# Choosing where to split a sum

The electrostatic energy of a crystal is a sum over endlessly many pairs of charges. Ewald's method splits it into a short-range sum over pairs and a sum over waves of wavenumber $G$, plus two corrections given by short formulas. A parameter $\eta$ sets the shares: raising it makes the pair terms die out sooner and the wave terms later. Suppose we want simple code, so we keep both corrections, drop every pair term and sum the waves only up to a cutoff $G_{max}$. How large is the error? Here it is computed for a model crystal: point charges of $+2$ on a stretched body-centred lattice, in a uniform negative background.

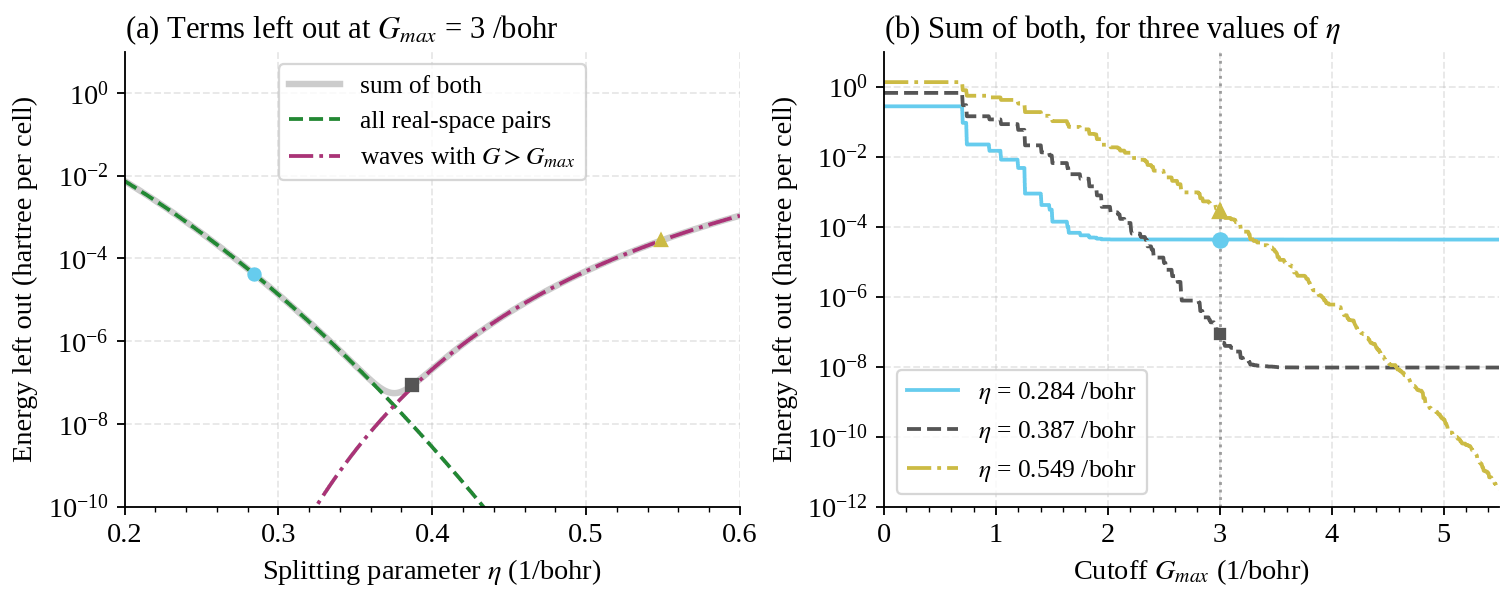

In panel (b), follow whichever curve is lowest, from left to right. It changes colour twice, so each $\eta$ has a range of cutoffs where it is the best of the three. Light blue falls early, then runs flat: what remains is the dropped pairs, and no extra wave can replace them. Dark grey needs more waves but reaches a much lower floor. Yellow starts worst and is still falling at the right edge.

Accuracy has a price. The second change of colour lies at about twice the cutoff of the first. The number of waves grows roughly as $G_{max}^3$, so it needs about eight times as many. Compare the heights of the two crossings to see what this buys: the error shrinks several thousandfold.

Could we pick $\eta$ without drawing curves? The largest dropped pair terms fall roughly as $e^{-\eta^2 d^2}$, where $d = 10.8$ bohr is the shortest distance between charges. The first dropped waves fall as $e^{-G_{max}^2/4\eta^2}$. Making the exponents equal balances the two errors:

$$\eta \approx \sqrt{\frac{G_{max}}{2d}}$$

For $G_{max} = 3$ /bohr this gives $\eta \approx 0.37$ /bohr. Check it against the dip of the grey curve in panel (a). The square root also says how to adjust: for twice the cutoff, raise $\eta$ by only about 40%.

Time and hardware: the run behind this took 0.03 s (wall time) on one thread of Intel Xeon at 2.6 GHz. The host was shared, so the time is rough.
